# Trapped charge sheet in a Schottky memory cell

## Problem

A model BiFeO₃ memory cell has a metal electrode at $x=0$, an n-type film at $x>0$ and an ohmic back contact. In state A a plane parallel to the electrode, at depth $d$, is uncharged. In state B the same plane carries a uniform positive charge $Q$ per area. The capacitance is read in both states.

**Data of the cell**

| Quantity | Value |
|---|---|
| Side of the square electrode | 0.1 mm |
| Film thickness $t$ | 400 nm |
| Relative permittivity $\varepsilon_r$ (assumed) | 100 |
| Depth $d$ of the plane (assumed) | 10 nm |

**Capacitance readings specified for the model cell**

| Bias $V$ / V | $C_A$ / pF | $C_B$ / pF |
|---|---|---|
| 0 | 94.16 | 119.1 |
| −1 | 62.77 | 68.77 |
| −2 | 50.33 | 53.27 |

**Conventions and premises**

- $V$ is the potential applied to the metal relative to the back contact. Positive $V$ is forward bias.
- $V_{bi}$ is the potential of the neutral film minus that of the film surface at the metal, at $V=0$. It is the same in both states.
- The donors are fully ionised, with uniform density $N$, the same in both states. The depletion layer has a sharp edge at $x=W$, contains no mobile carriers and ends inside the film. Beyond it the film is neutral and field-free.
- The charge $Q$ is frozen: it follows neither the bias sweep nor the small alternating signal.
- The ferroelectric polarisation is uniform and stays fixed during the readings. Its end charges are compensated at the contact planes. The remaining dielectric response is linear, with $\varepsilon=\varepsilon_r\varepsilon_0$.
- The problem is one-dimensional, and the readings are depletion-layer capacitances.

**Tasks**

(a) Derive $1/C^2$ as a function of $V$ for state B, where $C$ is the capacitance per area, and state the bias range in which the formula holds.

(b) Find the slopes and the voltage intercepts for both states from the first and last rows of the table. Test the straight lines with the middle row.

(c) Find $N$, $V_{bi}$ and $Q$.

(d) Verify that the plane lies inside the depletion layer and that this layer fits into the film. Check the potential balance of state B at zero bias.

(e) Predict the capacitances of both states at a read bias of 0.2 V, and their ratio.

## Solution

### (a) The capacitance formula

**Field.** A uniform polarisation has no volume charge. The charge density that enters Gauss's law inside the film is therefore that of the donors and of the sheet:

$$
\varepsilon\frac{dE}{dx}=qN+Q\,\delta(x-d),\qquad 0<x<W,\quad 0<d<W .
$$

The field vanishes at $x=W$. Integration from $x$ to $W$ gives

$$
E(x)=-\frac{qN(W-x)}{\varepsilon}-
\begin{cases}
Q/\varepsilon, & 0<x<d,\\
0, & d<x<W.
\end{cases}
$$

The minus sign means that the field points towards the metal. The sheet adds a constant field between itself and the metal, and no field on its far side.

**Potential.** A forward bias raises the metal potential and so reduces the potential difference across the layer from $V_{bi}$ to $V_{bi}-V$. Hence

$$
V_{bi}-V=-\int_0^W E\,dx=\frac{qNW^2}{2\varepsilon}+\frac{Qd}{\varepsilon}.
$$

Solving for the width gives

$$
W^2=\frac{2\varepsilon}{qN}\left(V_{bi}-V-\frac{Qd}{\varepsilon}\right).
$$

**Capacitance.** The charge per area in the film is $qNW+Q$, and the variable part of the metal charge balances it with the opposite sign. Since $Q$ and the polarisation are frozen,

$$
C=\frac{d}{dV}\left[-(qNW+Q)\right]=-qN\frac{dW}{dV}.
$$

Differentiating the expression for $W^2$ gives $2W\,dW/dV=-2\varepsilon/(qN)$. Therefore

$$
C=\frac{\varepsilon}{W},
$$

and, with the expression for $W^2$,

$$
\boxed{\frac{1}{C^2}=\frac{2}{q\varepsilon N}\left(V_{bi}-V-\frac{Qd}{\varepsilon}\right)}
$$

The slope contains $N$ but neither $Q$ nor $d$. The voltage intercept is

$$
V_B=V_{bi}-\frac{Qd}{\varepsilon}.
$$

For state A, setting $Q=0$ gives the intercept $V_A=V_{bi}$. The positive sheet thus moves the intercept towards lower voltage by $Qd/\varepsilon$.

**Range.** The derivation requires $W>d$. Inserting this into the potential equation gives

$$
V<V_{max}=V_B-\frac{qNd^2}{2\varepsilon}.
$$

The intercept $V_B$ lies above this limit, so it is found by extrapolating the line. The other bound is $W<t$.

### (b) Slopes and intercepts

Let $S$ be the electrode area and $C_{cell}=SC$ the measured capacitance. The plotted quantity is

$$
y=\frac{1}{C_{cell}^2}=m\,(V_i-V),\qquad m=\frac{2}{q\varepsilon N S^2},
$$

where $V_i$ is $V_A$ or $V_B$, and $m$ is the magnitude of the negative slope.

The readings convert to:

| Bias / V | $y_A$ / nF⁻² | $y_B$ / nF⁻² |
|---|---|---|
| 0 | 112.8 | 70.50 |
| −2 | 394.8 | 352.4 |

**Slopes.** The bias step is 2.0 V.

- State A: $m_A$ = (394.8 − 112.8) nF⁻² / (2.0 V) = 141.0 nF⁻² V⁻¹.
- State B: $m_B$ = (352.4 − 70.50) nF⁻² / (2.0 V) = 141.0 nF⁻² V⁻¹.

The two slopes agree within one part in a thousand, as the formula requires for equal $N$.

**Intercepts.** At zero bias $y=mV_i$, so $V_i=y(0)/m$.

- State A: $V_A$ = 112.8 nF⁻² / (141.0 nF⁻² V⁻¹) = 0.800 V.
- State B: $V_B$ = 70.50 nF⁻² / (141.0 nF⁻² V⁻¹) = 0.500 V.

**Middle row.** At −1 V the lines give $C_{cell}=1/\sqrt{m(V_i-V)}$:

- state A: 62.77 pF, against the reading 62.77 pF;
- state B: 68.77 pF, against the reading 68.77 pF.

Both predictions agree with the readings within one part in a thousand. The middle row was not used to find the lines, so it tests their straightness.

Bias $V$ is varied in the plot of $y=1/C_{cell}^2$, with the slopes held at $m_A$ = 141.0 nF⁻² V⁻¹ and $m_B$ = 141.0 nF⁻² V⁻¹. The readings of each state lie on a straight line, and the two lines are practically parallel. Extrapolated, they cross $y=0$ at $V_A$ = 0.800 V and $V_B$ = 0.500 V; their continuation below zero has no physical meaning.

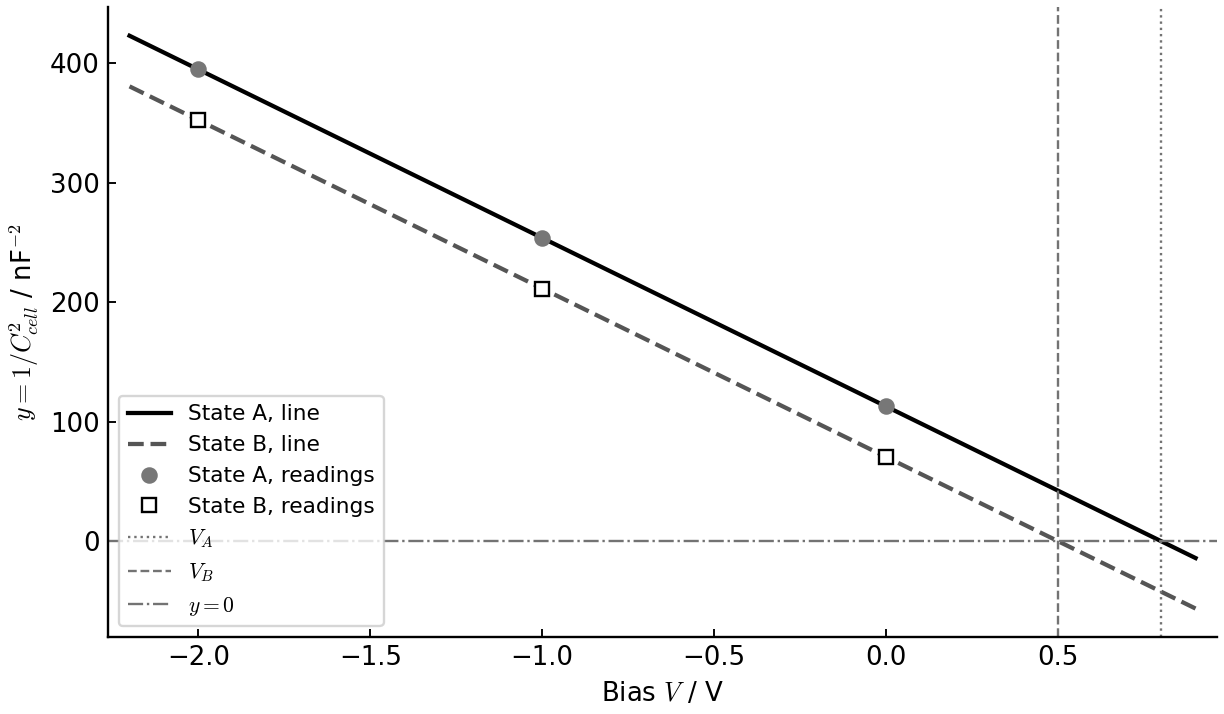

### (c) Donor density, built-in potential and sheet charge

**Donor density.** The area is $S$ = (0.1 mm)² = 1.00 × 10⁻⁸ m². The permittivity is $\varepsilon$ = 8.85 × 10⁻¹⁰ C V⁻¹ m⁻¹. With 1 F = 1 C V⁻¹, the mean of the two slopes is

$m$ = 1.41 × 10²⁰ V C⁻².

Solving the slope formula for the density gives

$$
N=\frac{2}{q\varepsilon S^2m}.
$$

The units in the denominator are C · (C V⁻¹ m⁻¹) · m⁴ · (V C⁻²) = m³. The result is

**$N$ = 1.00 × 10²⁴ m⁻³ = 1.00 × 10¹⁸ cm⁻³.**

**Built-in potential.** State A has no sheet charge, so its intercept is

**$V_{bi}=V_A$ = 0.800 V.**

Reading the intercept of state B as the built-in potential would give a value too low by $Qd/\varepsilon$.

**Sheet charge.** The intercept shift is

$\Delta V=V_A-V_B$ = 0.800 V − 0.500 V = 0.300 V.

From $\Delta V=Qd/\varepsilon$,

$$
Q=\frac{\varepsilon\,\Delta V}{d}.
$$

Hence $Q$ = (8.85 × 10⁻¹⁰ C V⁻¹ m⁻¹)(0.300 V) / (1.00 × 10⁻⁸ m), which gives

**$Q$ = 0.0265 C m⁻² = 26.5 mC m⁻².**

This corresponds to $Q/q$ = 1.66 × 10¹³ elementary charges per cm².

The shift fixes the product $Qd$ = 2.65 × 10⁻¹⁰ C m⁻¹. The separate value of $Q$ rests on the assumed depth: a plane at twice this depth would need half the charge, 13.3 mC m⁻², for the same shift.

### (d) Position of the plane and potential balance

The relation $W=\varepsilon S/C_{cell}$ converts the readings into widths:

| Bias / V | $W_A$ / nm | $W_B$ / nm |
|---|---|---|
| 0 | 94.0 | 74.3 |
| −2 | 176 | 166 |

The smallest width in this table is 74.3 nm, which exceeds the depth of 10 nm. The largest is 176 nm, which is less than the film thickness of 400 nm. Both geometric conditions are met throughout the readings.

The upper bias limit for state B is

$V_{max}$ = 0.500 V − 0.00905 V = 0.491 V,

where the subtracted term is $qNd^2/(2\varepsilon)$.

For the potential balance at zero bias, the two contributions in state B are:

- donors: $qNW_B^2/(2\varepsilon)$ = 0.500 V;
- sheet: $Qd/\varepsilon$ = 0.300 V.

Their sum is 0.800 V, in agreement with $V_{bi}$ = 0.800 V. The sheet supplies part of the fixed potential difference. The donors need to supply less, so the depletion layer is narrower and the capacitance is higher than in state A.

### (e) Capacitances at the read bias

The read bias of 0.2 V lies below $V_{max}$, so the formula applies to both states. With the mean slope $m$,

$$
C_{cell}=\frac{1}{\sqrt{m(V_i-V)}} .
$$

The voltage differences are:

- state A: $V_A-V$ = 0.800 V − 0.2 V = 0.600 V;
- state B: $V_B-V$ = 0.500 V − 0.2 V = 0.300 V.

The predicted capacitances are therefore

**$C_A$ = 109 pF and $C_B$ = 154 pF.**

The common slope cancels in their ratio:

$$
\frac{C_B}{C_A}=\sqrt{\frac{V_A-V}{V_B-V}}=\sqrt{1+\frac{\Delta V}{V_B-V}} .
$$

At the read bias this equals **1.41**. At −2 V the same expression gives 1.06. The ratio falls towards 1 as the reverse bias grows, because $\Delta V$ stays fixed while $V_B-V$ increases.

## Results

| Quantity | Result for the model cell |
|---|---|
| Donor density $N$ | 1.00 × 10¹⁸ cm⁻³ |
| Built-in potential $V_{bi}$ | 0.800 V |
| Intercept shift $\Delta V$ | 0.300 V |
| Sheet charge $Q$ | 26.5 mC m⁻² |
| Capacitance ratio at 0.2 V | 1.41 |